Dear colleague,

The breathing frequency of a large skyrmion follows from two stiffnesses, that of its radius and that of its helicity, and from the area that the skyrmion reverses. Below I derive this relation, find both stiffnesses for a model of your Ir/Co/Pt film, locate the strip-out field in the same model, and put in numbers.

1. Premises and conventions

The film has thickness t, and the unit magnetization m is uniform through it. The saturation magnetization is Ms. SI units are used, with the field B in tesla. Damping and thermal noise are set to zero, so that

dm/dt = −γ m × B_eff, B_eff = −(1/Ms) δE/δm, γ > 0,

where δE/δm is the derivative of the energy per unit volume of film. With θ measured from the film normal z and φ measured in the plane,

m = (sinθ cosφ, sinθ sinφ, cosθ).

The in-plane polar coordinates are r and χ. The skyrmion points down at its centre and up outside, and φ = χ + ψ. The angle ψ is the helicity; ψ = 0 means that m in the wall points radially outwards. The wall has the profile

cosθ = tanh x, sinθ = 1/cosh x, x = (r − R)/Δ,

which implies dθ/dr = −sinθ/Δ. Thin wall means R ≫ Δ. Towards the centre the profile is joined smoothly to θ = π, and terms exponentially small in R/Δ are dropped. During breathing R and ψ depend on time, while Δ stays fixed and ψ is the same all round the wall. These assumptions define the two-coordinate model.

2. Equations of motion for radius and helicity

Write e_θ and e_φ for the variational derivatives of the energy per volume with respect to θ and φ. In the local unit vectors of the sphere,

δE/δm = e_θ θ̂ + (e_φ/sinθ) φ̂.

Since m × θ̂ = φ̂ and m × φ̂ = −θ̂, the equation of motion splits into

(Ms/γ) sinθ dφ/dt = e_θ,
(Ms/γ) sinθ dθ/dt = −e_φ.

Now let the energy E(R, ψ) be the total energy of the skyrmion, relative to the film magnetized up. The chain rule gives

∂E/∂R = ∫ e_θ (∂θ/∂R) dV, ∂E/∂ψ = ∫ e_φ dV.

Within the model dφ/dt = dψ/dt and dθ/dt = (∂θ/∂R) dR/dt. Inserting the two equations of motion yields

∂E/∂R = (Ms/γ) (dψ/dt) ∫ sinθ (∂θ/∂R) dV,
∂E/∂ψ = −(Ms/γ) (dR/dt) ∫ sinθ (∂θ/∂R) dV.

The same integral occurs in both lines. It is t dQ/dR, with

Q(R) = ∫ (1 − cosθ) d²r = 2π ∫ (1 − cosθ) r dr.

Integration by parts, with dθ/dr = −sinθ/Δ, turns the radial integral into

∫ (r²/2) (sin²θ/Δ) dr = ½ ∫ (R + Δx)² / cosh²x dx.

The x integral may run from −∞ to ∞ at the accuracy stated above. With ∫ dx/cosh²x = 2 and ∫ x² dx/cosh²x = π²/6, and with the odd term vanishing,

Q = 2πR² + π³Δ²/6, dQ/dR = 4πR.

The two equations of motion are therefore

(4π Ms t R/γ) dψ/dt = ∂E/∂R,
(4π Ms t R/γ) dR/dt = −∂E/∂ψ. (1)

Define P = 2π Ms t R²/γ. Then dP/dR = 4π Ms t R/γ, and (1) becomes

dψ/dt = ∂E/∂P, dP/dt = −∂E/∂ψ.

These are Hamilton's equations. The canonical partner of the helicity is thus P, which is proportional to the reversed area. A radial push makes the helicity turn, and a torque on the helicity makes the radius change.

3. Small oscillations

At equilibrium both first derivatives of E vanish. Let R now denote the equilibrium radius, δR and δψ the small deviations, and subscripts the second derivatives at equilibrium. Put G = 4π Ms t R/γ. The variation of the prefactor in (1) multiplies quantities that are already of first order, so it drops out of the linear equations:

G d(δR)/dt = −E_Rψ δR − E_ψψ δψ,
G d(δψ)/dt = E_RR δR + E_Rψ δψ.

For a time dependence exp(λt), the determinant condition is

(Gλ)² + E_RR E_ψψ − E_Rψ² = 0.

At a minimum of E with non-degenerate curvature, E_RR E_ψψ − E_Rψ² is positive. Hence λ = ±iω with

ω = γ √(E_RR E_ψψ − E_Rψ²) / (4π Ms t R). (2)

When the mixed derivative vanishes, as it does in the film treated next, this reduces to

ω = γ √(E_RR E_ψψ) / (4π Ms t R). (3)

Here ω is an angular frequency; the frequency in hertz is ω/(2π). In the case (3), the solution δR = a cos ωt comes with

δψ = a √(E_RR/E_ψψ) sin ωt. (4)

The radius and the helicity are a quarter of a period apart.

4. Energy of the skyrmion

For the Ir/Co/Pt film I take a model in which the interfaces enter through an effective perpendicular anisotropy K and an interfacial Dzyaloshinskii–Moriya constant D > 0. The local thin-film part of the magnetostatic energy is included in K, and its nonlocal part is set to zero. The field B > 0 points up, against the core. The energy per volume, relative to the film magnetized up, is

A |∇m|² + K sin²θ + D [m_z ∇·m − (m·∇)m_z] + Ms B (1 − cosθ),

where A is the exchange stiffness. Insert φ = χ + ψ. The exchange term becomes

A [(dθ/dr)² + sin²θ/r²].

For the Dzyaloshinskii–Moriya term, the radial component of m is sinθ cosψ, and the azimuthal component does not depend on χ. Therefore

∇·m = cosψ (cosθ dθ/dr + sinθ/r),
(m·∇)m_z = −cosψ sin²θ dθ/dr,

and the term equals

D cosψ (dθ/dr + sinθ cosθ/r).

Each contribution is now integrated with 2πt r dr. Substituting r = R + Δx, the integrals are:

exchange across the wall: ∫ r (dθ/dr)² dr = 2R/Δ;
exchange around the wall: ∫ (sin²θ/r) dr = 2Δ/R, to leading order in Δ/R;
anisotropy: ∫ r sin²θ dr = 2RΔ;
Dzyaloshinskii–Moriya: ∫ (r dθ/dr + sinθ cosθ) dr = −πR;
field: ∫ r (1 − cosθ) dr = Q/(2π), with Q from section 2.

The fourth line uses ∫ dx/cosh x = π; its second term is odd in x and integrates to zero. The constant π³Δ²/6 in Q does not depend on R or ψ, and its contribution is omitted from the energy.

I fix the width at Δ = √(A/K), which minimizes the energy 2(A/Δ + KΔ) per area of a straight wall. The minimum is 4√(AK). With c = 2AΔ, the skyrmion energy is

E = 2πt [ (4√(AK) − πD cosψ) R + c/R + Ms B R² ]. (5)

5. Equilibrium and the two stiffnesses

The helicity derivative of (5) is 2π²tDR sinψ. It vanishes at ψ = 0, where the second derivative is positive because D > 0. Define the wall tension at this helicity,

σ = 4√(AK) − πD.

The radial derivative then gives the equilibrium condition

σ − c/R² + 2Ms B R = 0. (6)

The second derivatives are

E_RR = 4πt (c/R³ + Ms B),
E_ψψ = 2π² t D R,
E_Rψ = 2π² t D sinψ = 0.

Both stiffnesses are positive, so the equilibrium is a minimum in the two coordinates, and formula (3) applies. Inserting them gives

ω = (γ/Ms) √[ πD (c/R³ + Ms B) / (2R) ]. (7)

The thickness cancels when A, K, D and Ms are held fixed. Condition (6) removes the field: 2Ms B = c/R³ − σ/R. Therefore

ω = [γ/(2R Ms)] √[ πD (3c/R² − σ) ]. (8)

For σ < 0 the expression under the root is positive and decreases as R grows, so ω decreases as the skyrmion expands.

6. The strip-out field

A skyrmion strips out when an elongation of its boundary lowers the energy. To find this point, let the wall follow a closed curve of length L, enclosed area S and local curvature κ. The profile is now a function of the distance from the curve along its normal, and m in the wall lies along the outward normal. The integrals of section 4 carry over, with 1/R replaced by the local curvature. The angle φ turns at the rate κ along the curve, so the exchange around the wall costs 2AΔκ² = cκ² per length and thickness, to leading order in κΔ. Apart from a constant,

E/t = σL + c ∮ κ² ds + 2Ms B S. (9)

The finite wall width adds to the field term an amount proportional to ∮ κ ds = 2π, which is the same for every simple closed curve. For a circle, (9) returns (5) at ψ = 0.

Deform the circle to r = R(1 + u), u = ε cos nχ, with an integer n ≥ 1. Primes denote derivatives with respect to χ. To second order,

L = R ∮ (1 + u + u′²/2) dχ = 2πR + πRε²n²/2,
S = (R²/2) ∮ (1 + u)² dχ = πR² + πR²ε²/2.

For the curvature term, put

g = (1 + u)² + u′²,
N = (1 + u)² + 2u′² − (1 + u)u″.

Then ds = R√g dχ and κ = N/(R g^(3/2)), so κ² ds = N² g^(−5/2) dχ/R. The expansions are

N² = 1 + 4u − 2u″ + 6u² + 4u′² − 6uu″ + u″²,
g^(−5/2) = 1 − 5u + (5/2)(6u² − u′²).

Their product, to second order, is

1 − u − 2u″ + u² + (3/2)u′² + 4uu″ + u″².

Over one turn the linear terms vanish, and u², u′², uu″ and u″² integrate to πε² times 1, n², −n² and n⁴. Hence

∮ κ² ds = (1/R) [2π + πε² (n⁴ − 5n²/2 + 1)].

Collect the terms in ε² and replace σ by c/R² − 2Ms B R from (6). The change of energy is

δE/t = πε² (n² − 1) [ (n² − 1) c/R − Ms B R² ]. (10)

For n = 1 it is zero, since to this order the deformation amounts to a displacement of the circle. For n ≥ 2 the circle is stable as long as Ms B R³ < (n² − 1)c. The bound is lowest for n = 2, so the elliptical deformation is the first to become unstable, at

Ms B R³ = 3c. (11)

Take σ < 0, that is, D > 4√(AK)/π. Condition (6) can be written as

2Ms B = c/R³ + |σ|/R. (12)

The right side decreases from ∞ to 0 as R grows, so each field B > 0 has one equilibrium radius, and lowering the field enlarges the skyrmion. Combining (11) and (12) gives 6c = c + |σ|R², and thus

R_so = √(5c/|σ|), B_so = 3c/(Ms R_so³). (13)

For B > B_so the radius is below R_so and the circle is stable against all these deformations. Below B_so it strips out.

At the strip-out point, |σ| = 5c/R_so². Equation (8) becomes

ω_so = [γ/(Ms R_so²)] √(2πDc). (14)

This is not zero. The stiffness that vanishes at strip-out belongs to the elliptical shape, while E_RR = 4πt (c/R_so³ + Ms B_so) is positive there. A uniform change of radius and a deformation with n ≥ 2 have no quadratic cross term in (9), because cos nχ integrates to zero over a turn. Formula (3) can thus be used right down to B_so within the model.

7. Numbers for a model Ir/Co/Pt film

Take a cobalt layer with t = 1 nm in a field of B = 2.5 mT. The following material parameters are assumed: A = 10⁻¹¹ J/m, K = 4 × 10⁵ J/m³, D = 2.6 × 10⁻³ J/m², Ms = 8 × 10⁵ A/m, and a g factor of 2, with γ = g μB/ħ. The results are those of this model film.

The wall width parameter is Δ = 5 nm. The wall tension is σ = −1.68 × 10⁻⁴ J/m², which is negative, as (13) requires. The curvature coefficient is c = 1.00 × 10⁻¹⁹ J.

From (13), the strip-out radius is R_so = 54.5 nm and the strip-out field is B_so = 2.31 mT. The applied field is 1.08 times this value, so the circular skyrmion is stable.

The equilibrium radius follows from the cubic equation 2Ms B R³ = c + |σ|R², which is (12) multiplied by R³. Its positive root is R = 51.5 nm, or 10.3 Δ.

The stiffnesses at this radius are

E_RR = 3.43 × 10⁻⁵ J/m²,
E_ψψ = 2.64 × 10⁻¹⁸ J.

With γ = 1.76 × 10¹¹ rad/(s T), formula (3) gives

ω = 3.24 × 10⁹ rad/s,
ω/(2π) = 515 MHz.

By (4), a radius amplitude of 1 nm goes with a helicity amplitude of 0.207 degrees. If the field is lowered to B_so, the breathing frequency falls to 476 MHz, and at that field the circle loses its stability against elongation.

The stiffness against breathing, E_RR, stays positive at the strip-out field, whereas the stiffness against an elliptical deformation passes through zero there. Both are plotted against the field at the equilibrium radius of the circle, for t = 1 nm and the values of A, K, D and Ms above; the elliptical stiffness is the second derivative of (10) for n = 2 with respect to the amplitude εR. Below B_so it is negative, so the circle there is an unstable equilibrium.

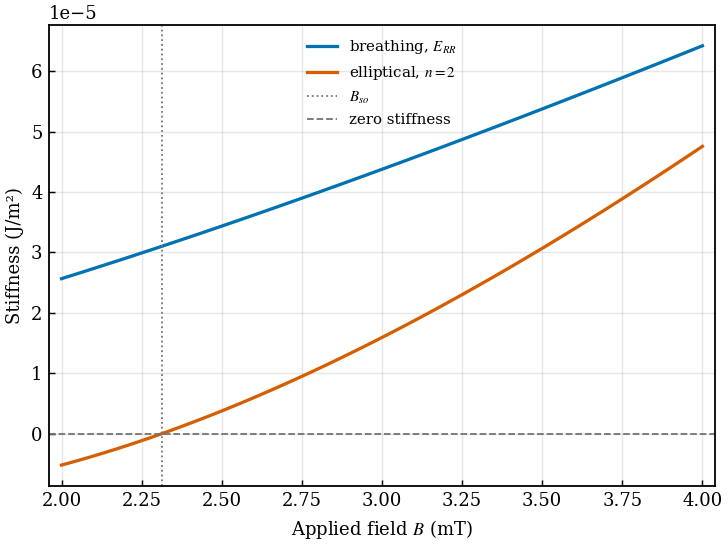

